# How an unbalanced memory cell ages

An SRAM cell stores a bit in two cross-coupled inverters. Each inverter has a p-channel transistor that pulls its output up. Call these transistors P1 and P2. In either state, one of them has a negative gate bias and is stressed, while the other has zero gate-source bias and recovers. The cell holds one state for 90 percent of the time and flips periodically. P1 is stressed in that state, so its duty factor is $f=0.9$. P2 has the duty factor $1-f=0.1$.

**Question.** How does the damage in P1 and P2 respond if one condition is changed: the share of time in each state, the speed of flipping, the diffusing form of hydrogen, or the total time?

Damage means the density $N$ of interface traps per area. The reference $N_{DC}$ is the damage after uninterrupted stress for the same total time $t$. P1 and P2 are identical.

## The model

Stress breaks Si–H bonds at the interface. Each broken bond leaves one trap and releases one hydrogen atom:

$$\frac{dN}{dt}=s(t)\,k_fN_0-k_rNH .$$

Here $N_0$ is the density of bonds, with $N\ll N_0$, and $H$ is the concentration of atomic hydrogen at the interface. The switch $s$ is 1 during stress and 0 during recovery. The coefficients $k_f$ and $k_r$ are constant. Define $S=k_fN_0/k_r$.

The released hydrogen diffuses into an initially empty half-space with diffusivity $D$. It is stored in one of two forms:

- as atoms, with interface concentration $c=H$ and $\nu=1$ atom per particle;
- as molecules, with interface concentration $c=KH^2$ and $\nu=2$ atoms per particle, where $K$ is the equilibrium constant of $2\mathrm H\rightleftharpoons\mathrm H_2$.

The results below are the limit of many cycles, $t/T\to\infty$, where $T$ is the period of flipping. In this limit the relative change of $N$ within one cycle vanishes.

**Stop and predict.** Averaged over a cycle, how does $H$ depend on $f$?

Angle brackets denote the cycle average. The average of the rate equation is

$$\left\langle\frac{dN}{dt}\right\rangle=f k_fN_0-k_rN\langle H\rangle .$$

For growth as $t^n$ with $n<1$, the left side falls as $t^{n-1}$, while $fk_fN_0$ stays constant. At long times, therefore,

$$\langle H\rangle=\frac{fS}{N}.$$

This average does not depend on how fast the cell flips. The average of $H^2$ does, and molecules respond to that average. Two limits matter:

- **Slow flipping.** The interface reactions equilibrate within each phase. Then $H=S/N$ during stress, and the interface is a sink with $H=0$ during recovery. This gives $\langle H^2\rangle=fS^2/N^2$.
- **Fast flipping.** The cell switches faster than all interface reactions, so $H$ stays at its average $fS/N$ throughout the cycle. This gives $\langle H^2\rangle=f^2S^2/N^2$.

Both cases, and atomic hydrogen too, fit one form:

$$\langle c\rangle=\varphi\,\frac{K_\nu S^\nu}{N^\nu},\qquad K_1=1,\quad K_2=K,$$

with $\varphi=f$ for atoms, $\varphi=f$ for molecules and slow flipping, and $\varphi=f^2$ for molecules and fast flipping. Uninterrupted stress has $\varphi=1$.

## From the interface to the damage

A constant interface concentration $c$ produces the profile $c\,\mathrm{erfc}\!\left(x/2\sqrt{Dt}\right)$. Its content per area is $2c\sqrt{Dt/\pi}$. Diffusion is linear, so a concentration $c(t')$ present for a short time $dt'$ contributes $c(t')\sqrt{D/\pi}\,dt'/\sqrt{t-t'}$ to the content at time $t$.

Over many cycles $c$ can be replaced by its cycle average. The weight $1/\sqrt{t-t'}$ is steep in the last few cycles, but their share of the integral falls as $\sqrt{T/t}$. Every trap corresponds to one stored hydrogen atom, hence

$$N(t)=\nu\sqrt{\frac D\pi}\int_0^t\frac{\varphi K_\nu S^\nu}{N(t')^\nu}\,\frac{dt'}{\sqrt{t-t'}} .$$

**Stop and predict.** If $\varphi$ is reduced, does $N$ fall in proportion?

It falls less than that, because a smaller $N$ raises the interface concentration. Insert $N=At^n$. Equal powers of time require $n=\tfrac12-\nu n$, so

$$n=\frac1{2(\nu+1)},\qquad A^{\nu+1}=\varphi\,\nu K_\nu S^\nu\sqrt{\frac D\pi}\;B\!\left(1-\nu n,\tfrac12\right),$$

where $B$ is the beta function. Everything except $\varphi$ cancels in the ratio to uninterrupted stress:

$$\frac{N_{AC}}{N_{DC}}=\varphi^{1/(\nu+1)}=f^m .$$

| Stored hydrogen | Flipping | Duty exponent $m$ | Time exponent $n$ |
|---|---|---|---|
| atoms | slow or fast | 1/2 | 1/4 |
| molecules | slow | 1/3 | 1/6 |
| molecules | fast | 2/3 | 1/6 |

## The starting point

Take molecular hydrogen and slow flipping. The damage, in units of $N_{DC}$, is

$$\text{P1: } f^{1/3}=0.965,\qquad \text{P2: }(1-f)^{1/3}=0.464.$$

The imbalance is the difference, 0.501. Each change below starts from this state and alters one condition.

## Change 1: equal time in both states

The share of time in the favoured state is lowered from 0.9 to 0.5.

**Stop and predict.** Which transistor has the larger relative change, and what happens to the imbalance?

**Reasoning.** P1 is stressed less, so its damage falls. P2 is stressed more, so its damage rises. The duty factor of P1 is divided by 1.8, while that of P2 is multiplied by 5.0. The cube root softens both changes but keeps their order, so P2 has the larger relative change. The two duty factors become equal, and the imbalance vanishes.

**Calculation.** Both transistors reach $0.5^{1/3}=0.794$. Relative to the starting point,

- P1 falls by 17.8 percent;
- P2 rises by 71.0 percent.

The relief of P1 looks different when expressed as time. Suppose P1 may reach a fixed damage limit. Since $N\propto f^m t^n$, the time to that limit varies as $f^{-m/n}$. Here $m/n=2$, and the time is multiplied by

$$\left(\frac{0.9}{0.5}\right)^2=3.24.$$

## Change 2: faster flipping

The cell still holds the favoured state for 90 percent of the time, but now it switches faster than all interface reactions.

**Stop and predict.** Does the damage rise or fall? Does the imbalance follow it?

**Reasoning.** The average of $H$ is unchanged at a given $N$. Fast flipping smooths $H$ over the cycle, which lowers the average of $H^2$ from $fS^2/N^2$ to $f^2S^2/N^2$. Fewer molecules enter the diffusion region, so the damage falls in both transistors. The exponent rises from 1/3 to 2/3, and each transistor gains an extra factor equal to the cube root of its own duty factor. That factor is near 1 for P1 and much smaller for P2. P2 improves more, and the imbalance should grow.

**Calculation.**

- P1 changes from 0.965 to 0.932, a fall of 3.45 percent.
- P2 changes from 0.464 to 0.215, a fall of 53.6 percent.
- The imbalance changes from 0.501 to 0.717, a rise of 43.0 percent.

Less damage in each transistor thus goes together with a larger difference between them.

## Change 3: atoms instead of molecules

The flipping is slow again, but the released hydrogen is now stored and transported as atoms. Damage is compared with the uninterrupted stress of the same atomic model, because the two forms have different values of $N_{DC}$.

**Stop and predict.** Where does the result lie relative to the slow and fast molecular cases?

**Reasoning.** The exponent becomes 1/2, between 1/3 and 2/3. Since $f<1$, the ratio $f^m$ decreases as $m$ rises. Both normalised damages therefore lie between their slow and fast molecular values.

**Calculation.** P1 has 0.949 and P2 has 0.316, with an imbalance of 0.632. Compared with the starting ratios, P1 is lower by 1.74 percent and P2 by 31.9 percent.

**Stop and predict.** What would faster flipping do to this atomic cell?

Nothing, in the limit of many cycles. Atoms respond to $\langle H\rangle$, which equals $fS/N$ at either speed. A response to flipping speed at fixed duty factor thus separates the two forms of hydrogen within this model.

Why do the form of hydrogen and the speed of flipping matter so much more for P2 than for P1? The plot shows $N_{AC}/N_{DC}$ against the duty factor $f$ in the limit of many cycles, with each ratio taken at equal total time and the duty factors 0.1 of P2 and 0.9 of P1 marked. The three curves lie close together at P1 but far apart at P2, and the atomic curve runs between the two molecular ones.

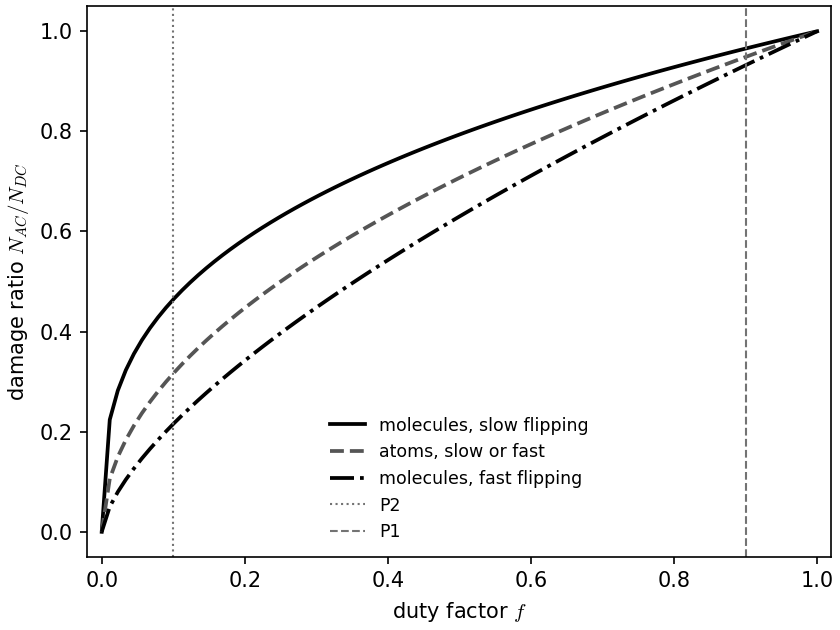

## Change 4: a longer total time

Return to molecules and slow flipping, and multiply the total time by 10.

**Stop and predict.** Which changes: the damage, the ratio to uninterrupted stress, or both?

**Reasoning.** The damage grows with time in both transistors. Their growth has the same exponent as that of $N_{DC}$, so the ratios stay fixed. The absolute imbalance must grow by the same factor as the damage.

**Calculation.** All three quantities, the damage of P1, the damage of P2 and their difference, are multiplied by

$$10^{1/6}=1.47.$$

This is a rise of 46.8 percent. The ratios remain 0.965 and 0.464.

## The responses side by side

The unit is $N_{DC}$ of the form of hydrogen concerned, taken at the original total time.

| Condition | P1 | P2 | Imbalance |
|---|---:|---:|---:|
| Starting point | 0.965 | 0.464 | 0.501 |
| 1. Equal time in both states | 0.794 | 0.794 | 0 |
| 2. Faster flipping | 0.932 | 0.215 | 0.717 |
| 3. Atomic hydrogen | 0.949 | 0.316 | 0.632 |
| 4. Longer total time | 1.42 | 0.681 | 0.736 |

## One last prediction

Start from the fast molecular cell of change 2, and then give both states equal time. Will the time for P1 to reach its damage limit grow by more or less than in change 1?

**Reasoning.** The time exponent is still 1/6, but the duty exponent has doubled. The time to the limit now varies as $f^{-4}$ instead of $f^{-2}$, so the gain must be larger.

**Calculation.** The time is multiplied by

$$\left(\frac{0.9}{0.5}\right)^4=10.5,$$

which is the square of the factor 3.24 found for slow flipping. For atomic hydrogen, $m/n=2$, and the factor is again 3.24.